Two $f$ electrons and two $f$ holes share the same Coulomb terms with the same spacings. The spin–orbit constant $\zeta$ is positive in both $f^2$ (Pr³⁺) and $f^{12}$ (Tm³⁺), but a hole is a missing electron, so its spin–orbit energy has the opposite sign: Hund's third rule then picks $J=4$ for the electrons and $J=6$ for the holes. The curves come from exact diagonalization for a free ion with a single configuration and hydrogenic $4f$ ratios of the Slater integrals $F^k$. Energies are in units of $F^2$, where 2 is an index.

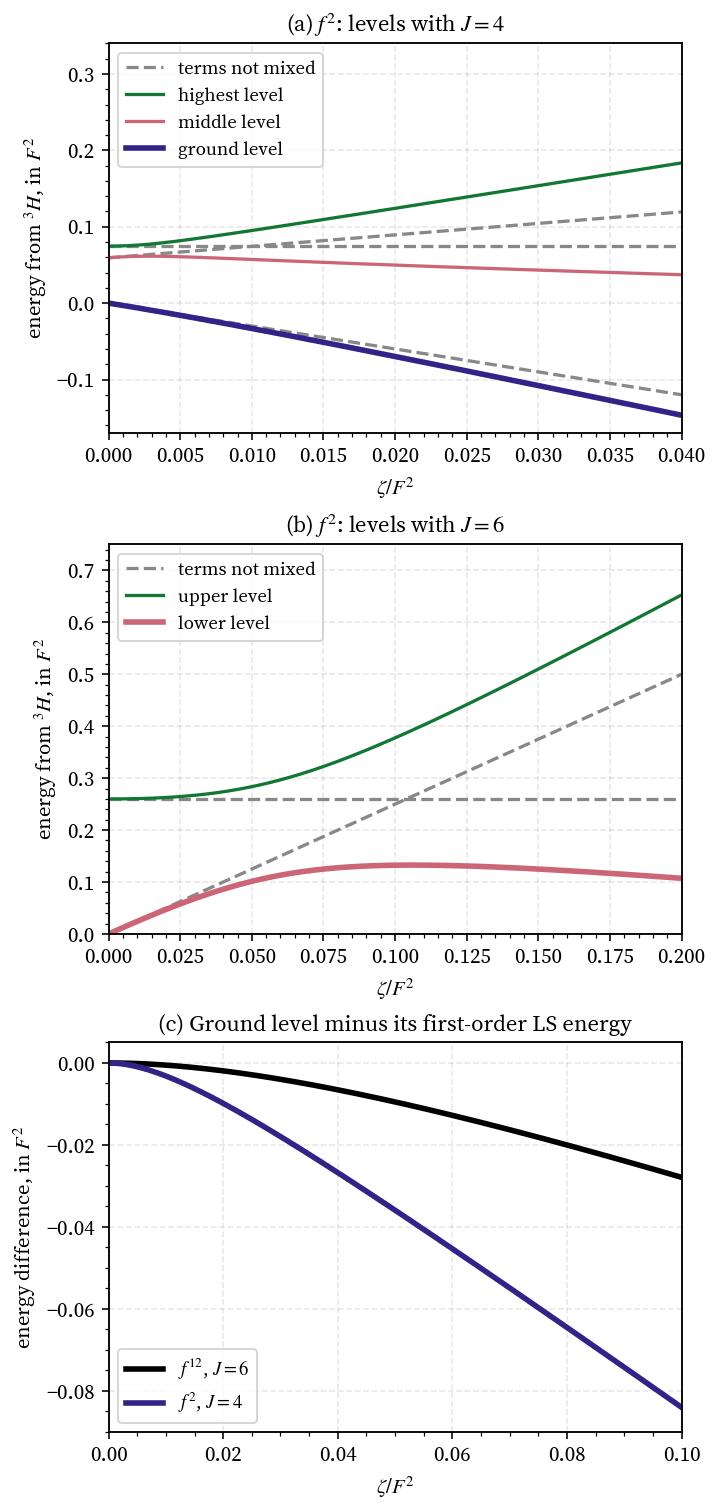

Panel (b) serves both ions. For $f^2$, its sloping dashed line climbs towards the singlet and crosses it. Two holes at $\zeta$ behave like two electrons at $-\zeta$, so for $f^{12}$, continue the panel to the left of zero: the same two lines move apart, and the lower one is the ground level.

How strongly does each ground level mix at first? Spin–orbit coupling links $^3H$ directly to one singlet only, with squared matrix element $\tfrac{10}{3}\zeta^2$ for $J=4$ and $\tfrac32\zeta^2$ for $J=6$. The gap to that singlet is where the green curve starts, in (a) and (b) respectively. Divide each squared element by its gap, and the initial second-order lowering is nearly eight times larger in $f^2$. That is why the two curves in (c) part so early.

Panel (c) also holds a quantity that isn't plotted: how far each ion still is from pure jj coupling. There, both $f^2$ electrons have $j=5/2$, and both $f^{12}$ holes have $j=7/2$. Call any electron or hole with the other $j$ misplaced. In the LS limit their mean number is $2/7$ in $f^2$ and $1/7$ in $f^{12}$.

The slope of a ground energy against $\zeta$ is the expectation value of $\sum_i\mathbf l_i\cdot\mathbf s_i$ (in units of $\hbar^2$), summed over the electrons in both ions. An electron contributes $-2$ to it with $j=5/2$ and $+\tfrac32$ with $j=7/2$, so each transfer from $7/2$ to $5/2$ lowers the slope by $7/2$. Since (c) has the LS slope already subtracted, its local slope $s$ gives

$$N_{\text{mis}}(f^2)=\frac{2+2s}{7},\qquad N_{\text{mis}}(f^{12})=\frac{1+2s}{7}.$$

Take the black curve between 0.06 and 0.10. It falls from about $-0.013$ to $-0.028$, so $s\approx-0.015/0.04\approx-0.38$ and $N_{\text{mis}}\approx0.24/7\approx0.03$. Near $\zeta/F^2=0.08$, about a quarter of the original $1/7$ is left.

Now do the same for the dark blue curve, between 0.01 and 0.03. Your slope should again leave about a quarter, this time of $2/7$, and at $\zeta/F^2\approx0.02$. The holes start with half as many misplaced particles, yet they need about four times the relative spin–orbit strength to remove the same fraction.